# Sensor limits for many charts: the false-alarm rate of a whole tool

A tool monitored by $m$ control charts stops for review as soon as at least one chart signals. The tool's false-alarm rate therefore differs from the rate of a single chart. This tutorial derives the tool rate $A$ from the chart rate $a$, inverts the relation to find the chart rate that meets a target, and turns that rate into sensor limits.

## Premises and conventions

1. Each of the $m$ signals gives one value per wafer. A chart signals when its value lies outside its limits.
2. The process is in control, so each signal is a false one. Every chart signals with the same probability $a$ on each wafer, where $0<a<1$.
3. On a given wafer, the $m$ charts signal independently of one another.
4. The outcomes of the set of charts on different wafers are independent and follow the same distribution.
5. A wafer on which one or more charts signal counts as one tool alarm. Monitoring continues with unchanged limits on the next wafer.
6. The run length $N$ is the number of wafers up to and including the first one with a tool alarm.

Let $A$ be the probability of a tool alarm on one in-control wafer. By linearity of the mean, $n$ wafers contain $nA$ tool alarms on average. A target of one false alarm per $N_0$ wafers therefore means $A=1/N_0$.

## Step 1: from the chart rate to the tool rate

The tool stays silent on a wafer when all $m$ charts stay silent. Each chart is silent with probability $1-a$, and by premise 3 these probabilities multiply:

$$
P(\text{no tool alarm})=(1-a)^m .
$$

The tool alarm is the complementary event, so

$$
A=1-(1-a)^m .
$$

## Step 2: from the tool rate to the mean run length

The run length exceeds $n$ when the first $n$ wafers all pass without a tool alarm. By premise 4,

$$
P(N>n)=(1-A)^n,\qquad n=0,1,2,\dots
$$

The integer $N$ equals the number of values $n=0,1,2,\dots$ that satisfy $n<N$. Taking the mean of this count gives a sum of probabilities, which is a geometric series with ratio $1-A$ between 0 and 1:

$$
E[N]=\sum_{n=0}^{\infty}P(N>n)=\sum_{n=0}^{\infty}(1-A)^n=\frac{1}{A}.
$$

In terms of the chart rate, the mean in-control run length of the tool is

$$
E[N]=\frac{1}{1-(1-a)^m}.
$$

The same distribution gives the probability of at least one false alarm within the first $n$ wafers, $1-(1-A)^n$. The mean run length is thus an average over runs and does not promise an alarm-free stretch of that length.

## Step 3: the chart rate that meets a target

Now let the target $A$ be given, with $0<A<1$. Step 1 gives $(1-a)^m=1-A$. Both $1-a$ and $1-A$ are positive, so the positive $m$-th root is unique:

$$
1-a=(1-A)^{1/m}
\quad\Longrightarrow\quad
a=1-(1-A)^{1/m}.
$$

Because $0<1-A<1$, the root $(1-A)^{1/m}$ rises with $m$. The permitted chart rate $a$ therefore falls as charts are added.

## Step 4: how close the chart rate is to $A/m$

**Lower bound.** Let $S$ be the number of charts that signal on one wafer. Its mean is $E[S]=ma$. The tool alarm counts 1 whenever $S\ge 1$, so the difference $E[S]-A$ is the mean number of signals beyond the first. For $m\ge 2$ two charts can signal together with positive probability, and the difference is positive. Hence

$$
ma>A,\qquad\text{or}\qquad a>\frac{A}{m}.
$$

**Upper bound.** Define $u=-\ln(1-A)/m$, which is positive. Then $a=1-e^{-u}$, and the inequality $e^{-u}>1-u$ for $u>0$ gives $a<u$. The logarithm is bounded through its integral, whose integrand stays below $1/(1-A)$ for $t<A$:

$$
-\ln(1-A)=\int_0^A\frac{dt}{1-t}<\frac{A}{1-A}.
$$

Together, for $m\ge2$,

$$
\frac{A}{m}<a<\frac{A}{m}\,\frac{1}{1-A}.
$$

The relative excess of $a$ over $A/m$ is therefore smaller than $A/(1-A)$, whatever the number of charts.

**Leading correction.** The binomial series at fixed $m$ is

$$
(1-A)^{1/m}=1-\frac{A}{m}+\frac{1}{2}\,\frac{1}{m}\left(\frac{1}{m}-1\right)A^2+O(A^3).
$$

Subtracting it from 1 gives

$$
a=\frac{A}{m}+\frac{m-1}{2m^2}A^2+O(A^3).
$$

**Using $A/m$ as the setting.** If each chart is set to $a=A/m$, the tool rate becomes

$$
A_{\mathrm{div}}=1-\left(1-\frac{A}{m}\right)^m
=A-\frac{m-1}{2m}A^2+O(A^3).
$$

Its reciprocal is the mean run length,

$$
\frac{1}{A_{\mathrm{div}}}=\frac{1}{A}+\frac{m-1}{2m}+O(A).
$$

The simple division thus lengthens the mean run by less than half a wafer at leading order.

## Step 5: what remains when the charts are dependent

Drop premise 3 and keep the others. The tool alarm is the union of the $m$ chart signals. Its probability $P$ is at least that of one chart and at most the sum over all charts:

$$
a\le P\le ma .
$$

Step 2 used independence between wafers and made no use of independence between charts. The mean run length is therefore still $1/P$, and it satisfies

$$
\frac{1}{ma}\le E[N]\le\frac{1}{a}.
$$

The upper end is reached when all charts signal on the same wafers. For the chart rate of Step 3, the upper bound of Step 4 gives $ma<A/(1-A)$, so

$$
E[N]\ge\frac{1}{ma}>\frac{1-A}{A}=\frac{1}{A}-1 .
$$

Dependence between charts can therefore shorten the mean run by less than one wafer relative to the target $1/A$. It can lengthen the run up to $1/a$.

## Step 6: from the chart rate to sensor limits

A probability becomes a limit once the distribution of the signal is specified. Add this premise: in control, signal $i$ is normally distributed with known mean $\mu_i$ and known standard deviation $\sigma_i$. Its standardized value

$$
z_i=\frac{x_i-\mu_i}{\sigma_i}
$$

then has mean 0 and standard deviation 1. Place symmetric two-sided limits at $\mu_i\pm k\sigma_i$, with the same $k>0$ for all charts. The chart signals when $|z_i|>k$. The two tails are equal by symmetry, so

$$
a=2\int_k^\infty\frac{e^{-z^2/2}}{\sqrt{2\pi}}\,dz .
$$

Substitute $z=\sqrt2\,t$ and use the definition $\operatorname{erfc}(y)=\frac{2}{\sqrt\pi}\int_y^\infty e^{-t^2}dt$:

$$
a=\operatorname{erfc}\!\left(\frac{k}{\sqrt2}\right).
$$

Inserting the chart rate of Step 3 gives the equation for the limit:

$$
\operatorname{erfc}\!\left(\frac{k}{\sqrt2}\right)=1-(1-A)^{1/m}.
$$

The left side falls continuously and strictly from 1 at $k=0$ towards 0 as $k\to\infty$. The right side lies between 0 and 1, so there is one solution $k$. Since the right side falls with $m$, the limit $k$ rises with the number of charts.

## Step 7: the price in detection speed

Let a fault shift the mean of one signal by $\delta$ standard deviations and leave its standard deviation and all other signals unchanged. Premises 3 and 4 still hold, apart from the changed distribution of this signal from the first faulty wafer onwards. The shifted $z$ has mean $\delta$ and standard deviation 1. Adding its upper and lower tails gives the probability that this chart signals:

$$
p=\frac12\operatorname{erfc}\!\left(\frac{k-\delta}{\sqrt2}\right)
+\frac12\operatorname{erfc}\!\left(\frac{k+\delta}{\sqrt2}\right).
$$

The tool stays silent when this chart and the other $m-1$ charts are silent. The alarm probability per faulty wafer is therefore

$$
D=1-(1-p)(1-a)^{m-1}.
$$

For a sustained shift, the argument of Step 2 gives a mean of $1/D$ wafers to the alarm, counting the first faulty wafer as wafer 1. A larger $k$ reduces both $p$ and $a$, hence reduces $D$ and lengthens this delay. The limit thus balances false alarms against detection speed.

The mean in-control run length $1/A$ rises much more steeply with the limit $k$ than the mean delay $1/D$ after a shift. Both are plotted on a logarithmic scale for $m=$ 40 charts and an assumed shift of $\delta=$ 3 standard deviations in one signal. The vertical lines mark $k=3$ and the limit that meets a target of one false alarm per 1000 wafers; between them the gap between the two curves widens.

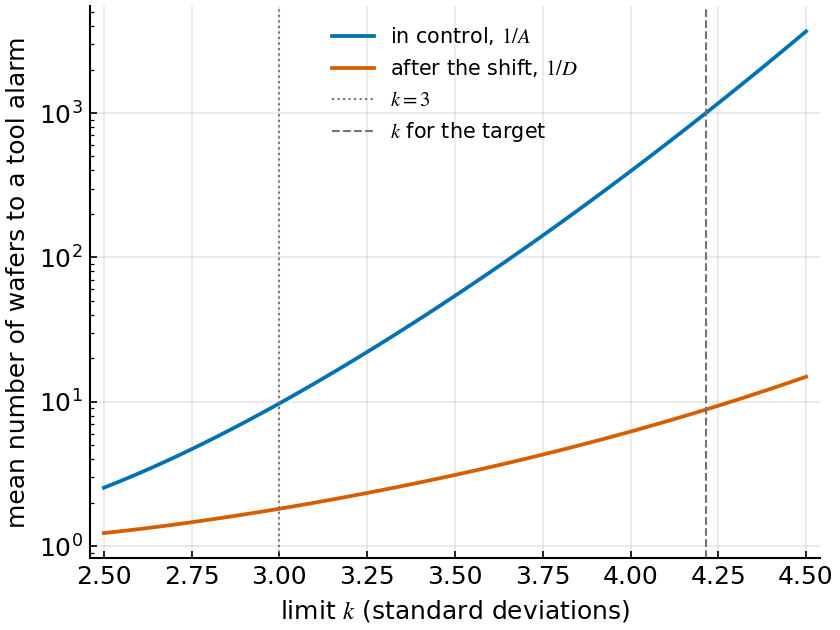

## Numerical illustration: a CMP tool

A chemical-mechanical polishing tool has $m=$ 40 monitored signals, and the target is one false alarm per 1000 wafers. The target tool rate is $A=$ 0.00100. The signals are modelled by the premises above, including independence and normal distributions.

Step 3 gives a chart rate of $a=$ 2.5012 × 10⁻⁵, compared with $A/m=$ 2.5000 × 10⁻⁵. Solving the equation of Step 6 gives $k=$ 4.215. The table compares this setting with three others, all for the same number of charts.

| Setting of each chart | Chart rate $a$ | Limit $k$ | Tool rate | Mean run length (wafers) |
|---|---|---|---|---|
| Limits at $k=3$ | 0.0026998 | 3 | 0.1025 | 9.8 |
| Chart rate set to $A$ | 0.0010000 | 3.2905 | 0.03923 | 25.5 |
| Chart rate $A/m$ | 2.5000 × 10⁻⁵ | 4.2148 | 9.9951 × 10⁻⁴ | 1000.5 |
| Chart rate $1-(1-A)^{1/m}$ | 2.5012 × 10⁻⁵ | 4.2147 | 0.0010000 | 1000.0 |

Giving each chart the rate intended for the whole tool produces a false alarm every 25.5 wafers on average. The last row meets the target.

The probability of at least one false alarm within the first 1000 wafers is 0.632, by the distribution in Step 2. If the charts are dependent, Step 5 places the mean run length between 999.5 and 39980 wafers for the same limits.

For one of the signals, take the platen motor power with an assumed in-control mean of 2000 W and an assumed standard deviation of 20 W. Its limits are

- lower limit $\mu-k\sigma$: 1915.7 W,
- upper limit $\mu+k\sigma$: 2084.3 W.

Now let this power shift upwards by an assumed 3 standard deviations and stay there. Its own chart signals with probability $p=$ 0.112 per wafer, and the tool alarms with probability $D=$ 0.113. The mean delay is 8.84 wafers. With limits at $k=3$ the delay would be 1.82 wafers, but the mean in-control run length would be 9.8 wafers instead of 1000.0.